Appendix A. BRST symmetry and the longitudinal photon propagator on a two-site ring

A.1 The general statement

Space-time is Euclidean, ħ and the speed of light equal 1, and the Dirac matrices obey {γ_μ, γ_ν} = 2δ_μν. Averages ⟨…⟩ are normalised integrals with the weight exp(−S). The bare charge is e, the bare mass is m > 0 and the gauge parameter is ξ > 0. Besides A_μ, ψ and ψ̄ there are anticommuting ghosts c, c̄ and a real auxiliary field B. The BRST operator s obeys s(XX′) = (sX)X′ ± X sX′, with the lower sign for anticommuting X, and acts as

sA_μ = ∂_μc,  sψ = iecψ,  sψ̄ = −iecψ̄,  sc = 0,  sc̄ = iB,  sB = 0.  (A1)

It is nilpotent: s² vanishes on A and c̄ because sc = sB = 0, and on ψ and ψ̄ because c² = 0. The action is

S = ∫d⁴x [F_μνF_μν/4 + ψ̄(γ·∂ − ieγ·A + m)ψ] + sΨ,

Ψ = ∫d⁴x c̄(∂·A − iξB/2),

sΨ = ∫d⁴x [iB ∂·A + ξB²/2 − c̄∂²c].  (A2)

The first part of S is gauge invariant and s²Ψ = 0, so sS = 0. The field B is integrated first. This produces the gauge-fixing term (∂·A)²/(2ξ) and replaces a single factor iB in an average by ∂·A/ξ. We assume a regularisation that preserves Euclidean invariance and the invariance of action and measure under s. Then

⟨sX⟩ = 0  (A3)

for any product X of fields, and three consequences follow.

First, take X = c̄(x)A_ν(y). Equation (A3) gives ⟨∂·A(x) A_ν(y)⟩ = ξ⟨c̄(x) ∂_νc(y)⟩. The ghosts are free, so ⟨c c̄⟩ has the Fourier transform 1/k². With D_μν the transform of the full ⟨A_μA_ν⟩,

k_μD_μν = ξk_ν/k²,

D_μν = (δ_μν − k_μk_ν/k²)/{k²[1 + P(k²)]} + ξk_μk_ν/k⁴.  (A4)

The second line defines the polarisation function P. The longitudinal part is that of the free field. In Minkowski space, with metric (+,−,−,−) and iD^μν the time-ordered two-point function, the same statement reads k_μD^μν = −ξk^ν/k².

Second, choose a reference momentum Q, put Z₃ = 1/[1 + P(Q²)], and rescale A = √Z₃ A_R and c = √Z₃ c_R. The propagator of A_R is D/Z₃, so its gauge parameter is ξ_R = ξ/Z₃. The renormalised charge is the constant in the rule sψ = ie_R c_Rψ, from which any rescaling of ψ drops out. Hence e_R = √Z₃ e and

e_R²ξ_R = e²ξ.  (A5)

Third, ∂S/∂ξ = sY with Y = −(i/2)∫d⁴x c̄B. Let O be a commuting operator with no explicit ξ dependence. Applying (A3) to Y and to OY gives, at fixed e and m,

d⟨O⟩/dξ = −⟨O sY⟩ + ⟨O⟩⟨sY⟩ = ⟨(sO)Y⟩.  (A6)

The average of a BRST-closed operator, sO = 0, is therefore independent of ξ.

A.2 The model

A connected lattice with V sites and E links has V − 1 pure-gauge modes and E − V + 1 gauge-invariant modes. One mode of each kind requires V = E = 2. We therefore take a ring of two sites with unit spacing, on which e is a pure number. Link 1 runs from site 1 to site 2 and carries the real variable A₁; link 2 runs back and carries A₂. Write

A₁ = T + L,  A₂ = T − L.

The constant ghost mode does not change the link variables, and the constant modes of c, c̄ and B are omitted. What remains is c_x = η_x c with η₁ = −1 and η₂ = 1, and likewise for c̄ and B. The lattice gradient gives sA₁ = c₂ − c₁ = 2c and sA₂ = −2c, that is

sT = 0,  sL = kc,  k = 2.  (A7)

Thus T is the transverse and L the longitudinal mode, and k² = 4 is the non-zero eigenvalue of −∂² on the ring. The flux through the ring is Φ = A₁ + A₂ = kT, and the Maxwell action is taken as Φ²/2. The divergence at a site, outgoing minus incoming link variable, is −kLη_x. With the integral in Ψ replaced by the average over the two sites,

Ψ = c̄(−kL − iξB/2),

sΨ = −ikBL + ξB²/2 + k²c̄c.  (A8)

Each site carries a two-component spinor, whose components u_x and v_x both transform like ψ. We use the Wilson–Dirac operator with Wilson parameter 1, a diagonal γ matrix and an antiperiodic boundary condition. Divided by its diagonal element 1 + m, it splits into the 2 × 2 blocks K and K†, where

K₁₁ = K₂₂ = 1,  K₁₂ = −κ exp(−ieA₁),  K₂₁ = κ exp(−ieA₂),

and κ = 1/(1 + m) lies between 0 and 1. The complete action is

S = k²T²/2 + ūKu + v̄K†v + sΨ.  (A9)

The electron term is annihilated by s if sK_xy = ie(c_x − c_y)K_xy. With η = diag(−1, 1) this condition is

k ∂K/∂L = ie[η, K],  (A10)

which the elements of K and of K† satisfy.

For polynomials in the fields and the link phases, (A3) can now be proved. The part of s that acts on L is a derivative, and it integrates to zero because the weight is Gaussian in L after the B integration. The part that acts on c̄ is a Grassmann derivative, whose integral vanishes. The phase rotations of u and v cancel those of ū and v̄ in the measure.

A.3 The electron loop

Integration over the electrons gives

exp(−W) = det K det K† = 1 + κ⁴ + 2κ² cos(eΦ).  (A11)

This is positive and contains no L. The one-loop polarisation Π_ab, with a and b equal to T or L, is the second derivative of W at A = 0. Denoting derivatives of K by subscripts,

Π_ab = 2 Re[tr(K⁻¹K_a K⁻¹K_b) − tr(K⁻¹K_ab)],  (A12)

where 2 Re accounts for the block K†. The first term is the bubble with two one-photon vertices. The second is the contact term, a loop with one two-photon vertex. At A = 0, in terms of Pauli matrices,

K⁻¹ = (1 + iκσ_y)/(1 + κ²),  K_T = −eκσ_y,  K_L = ieκσ_x,

K_TT = K_LL = ie²κσ_y,  K_TL = e²κσ_x.

Both mixed traces vanish, and the diagonal elements are:

element | bubble | contact term | sum
Π_TT | 4e²κ²(1 − κ²)/(1 + κ²)² | 4e²κ²/(1 + κ²) | 8e²κ²/(1 + κ²)²
Π_LL | −4e²κ²/(1 + κ²) | 4e²κ²/(1 + κ²) | 0

The two diagrams cancel in the longitudinal channel. In the transverse channel they give the one-loop polarisation function

P₁ = Π_TT/k² = 2e²κ²/(1 + κ²)².  (A13)

The cancellation depends on (A10). If each phase exp(−ieA) is replaced by 1 − ieA, condition (A10) is violated, the contact term disappears and the bubble is unchanged. The inverse longitudinal propagator becomes k²/ξ − 4e²κ²/(1 + κ²) to order e², so that in this altered model

k²⟨L²⟩/ξ = 1 + ξe²κ²/(1 + κ²) + O(e⁴).  (A14)

A.4 The photon propagator to all orders in e

Return to the action (A9). By (A11), the weight factorises into a function of T, a function of L and B, and a ghost factor. At fixed L the mean of B is ikL/ξ, and the B integral leaves exp[−k²L²/(2ξ)]. Therefore

D_LL = ⟨L²⟩ = ξ/k²,  D_TL = ⟨TL⟩ = 0,

⟨BL⟩ = i/k,  ⟨c c̄⟩ = 1/k².  (A15)

These values hold for every e and κ, and the first two are the ring's form of k_μD_μν = ξk_ν/k². They also verify the identity from which (A4) was derived:

⟨s(c̄L)⟩ = i⟨BL⟩ − k⟨c̄c⟩ = −1/k + 1/k = 0.

For the transverse mode, let ⟨…⟩₀ denote the average with the weight exp(−Φ²/2), and put g = exp(−e²/2). Then ⟨cos eΦ⟩₀ = g, and two derivatives with respect to e give ⟨Φ² cos eΦ⟩₀ = (1 − e²)g. The average of the determinant (A11) is

N = 1 + κ⁴ + 2κ²g.

The ring has a single transverse mode, so Z₃ is defined by D_TT = ⟨T²⟩ = Z₃/k². This gives

Z₃ = ⟨Φ²⟩ = 1 − 2e²κ²g/N.  (A16)

As the mean of Φ² in a positive weight, Z₃ is positive, and by (A16) it is below 1 for e ≠ 0. Its expansion is 1 − P₁ + O(e⁴), in agreement with (A13).

The electron loop thus reduces D_TT and leaves D_LL unchanged. Dividing both link variables by √Z₃ restores the transverse propagator to 1/k² and turns the longitudinal one into ξ/(Z₃k²). The link phases become exp(−i√Z₃ eA_R). We read off ξ_R = ξ/Z₃ and e_R² = Z₃e², which reproduces (A5).

The transverse propagator dips below its free value as the bare charge e grows, while the longitudinal one stays at its free value for every e and ξ. The figure shows the ratios k²D_TT = Z₃ from (A16) and k²D_LL/ξ = 1 from (A15) for the assumed value κ = 0.5. The one-loop result 1/(1 + P₁) follows Z₃ at small e but keeps falling, whereas Z₃ passes through a minimum and returns towards 1.

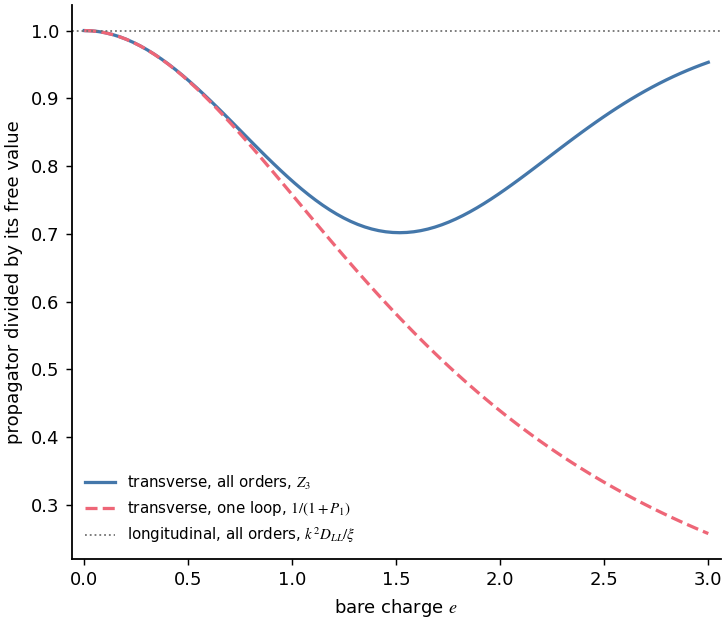

A.5 A closed and a non-closed operator

The operator u₁ū₂ is not closed:

s(u₁ū₂) = ie(c₁ − c₂)u₁ū₂ = −iekc u₁ū₂.

Since s exp(ieA₁) = iekc exp(ieA₁), the product exp(ieA₁)u₁ū₂ is closed. Define

G = ⟨u₁ū₂⟩,  H = ⟨exp(ieA₁)u₁ū₂⟩.

The electron integral replaces u₁ū₂ by (K⁻¹)₁₂ and supplies the determinant, with

exp(−W)(K⁻¹)₁₂ = κ exp(−ieL)[exp(−ieT) + κ² exp(ieT)].

In the remaining Gaussian averages T has variance 1/4 and L has variance ξ/4. For H, the extra phase exp[ie(T + L)] removes L altogether. The results are

G = κ(1 + κ²) exp(−e²/8) exp(−e²ξ/8)/N,

H = κ(1 + κ²g)/N.  (A17)

The closed operator has an average independent of ξ, as does the closed operator Φ² in (A16). The electron propagator G depends on ξ through the product e²ξ, so its gauge-dependent factor has the same form in bare and in renormalised parameters.

The rate of change of G tests (A6) with a non-zero right-hand side. Replacing B by ikL/ξ and using the Gaussian relation ⟨L exp(−ieL)⟩ = −ie(ξ/k²)⟨exp(−ieL)⟩ gives ⟨B u₁ū₂⟩ = eG/k. With Y = −ic̄B/2,

⟨s(u₁ū₂) Y⟩ = −(ek/2)⟨c c̄⟩⟨B u₁ū₂⟩ = −e²G/(2k²) = −e²G/8.

This equals dG/dξ computed from (A17).

A.6 Numerical values

Take the assumed model parameters e = 0.8 and κ = 0.5. The longitudinal bubble is −0.512 and the contact term is 0.512, with sum zero. The transverse bubble is 0.307, and the same contact term raises it to Π_TT = 0.819. Hence P₁ = 0.205, and the one-loop value 1/(1 + P₁) of Z₃ is 0.8300. The all-order formula (A16) gives Z₃ = 0.8370, so the squared charge falls from e² = 0.6400 to e_R² = 0.5357. For three gauges, (A15) to (A17) give:

ξ | D_TT | D_LL | ξ_R | e_R²ξ_R | G | H
0.5 | 0.2093 | 0.1250 | 0.5974 | 0.320 | 0.3888 | 0.4144
1 | 0.2093 | 0.2500 | 1.195 | 0.640 | 0.3736 | 0.4144
3 | 0.2093 | 0.7500 | 3.584 | 1.920 | 0.3184 | 0.4144

In each row D_LL = ξ/4 and e_R²ξ_R = e²ξ. In the altered model with linearised phases, the order-e² term of (A14) would instead raise D_LL by the fraction 0.128 at ξ = 1.

A.7 Comparison with the continuum electron loop

The continuum action is linear in A in its electron term, so there is no contact term. In dimensional regularisation, with n dimensions and tr 1 = 4, the bubble is

Π_μν = −e²∫dⁿp/(2π)ⁿ tr[γ_μ (iγ·(p + k) + m)⁻¹ γ_ν (iγ·p + m)⁻¹].

Combine the denominators with a Feynman parameter x, and put q = p + xk and Δ = m² + x(1 − x)k². The denominator becomes (q² + Δ)², and the part of the numerator trace that is even in q is

4[δ_μν(q² + Δ) − 2q_μq_ν] − 8x(1 − x)(k²δ_μν − k_μk_ν).

The square bracket divided by (q² + Δ)² is the derivative of q_ν/(q² + Δ) with respect to q_μ, and it integrates to zero in this regularisation. This step removes the longitudinal part, as the cancellation between bubble and contact term does on the ring. What remains is Π_μν = (k²δ_μν − k_μk_ν)P(k²), with

P(k²) = [8e²Γ(2 − n/2)/(4π)^(n/2)] ∫₀¹dx x(1 − x) Δ^(n/2 − 2).  (A18)

Adding Π_μν to the free kernel k²δ_μν − k_μk_ν + k_μk_ν/ξ and inverting gives (A4).

The pole of (A18) at n = 4 cancels in the difference δ = P(0) − P(Q²). To first order in the fine-structure constant α = e_R²(0)/(4π),

δ = (2α/π) ∫₀¹dx x(1 − x) ln[1 + x(1 − x)Q²/m²].

Moving the reference momentum from 0 to Q multiplies e_R² by 1 + δ and ξ_R by 1 − δ to this order. For Q = 10 m one finds δ = 0.00232. In the continuum, as on the ring, the electron loop changes e_R² and ξ_R by reciprocal factors and leaves their product equal to e²ξ.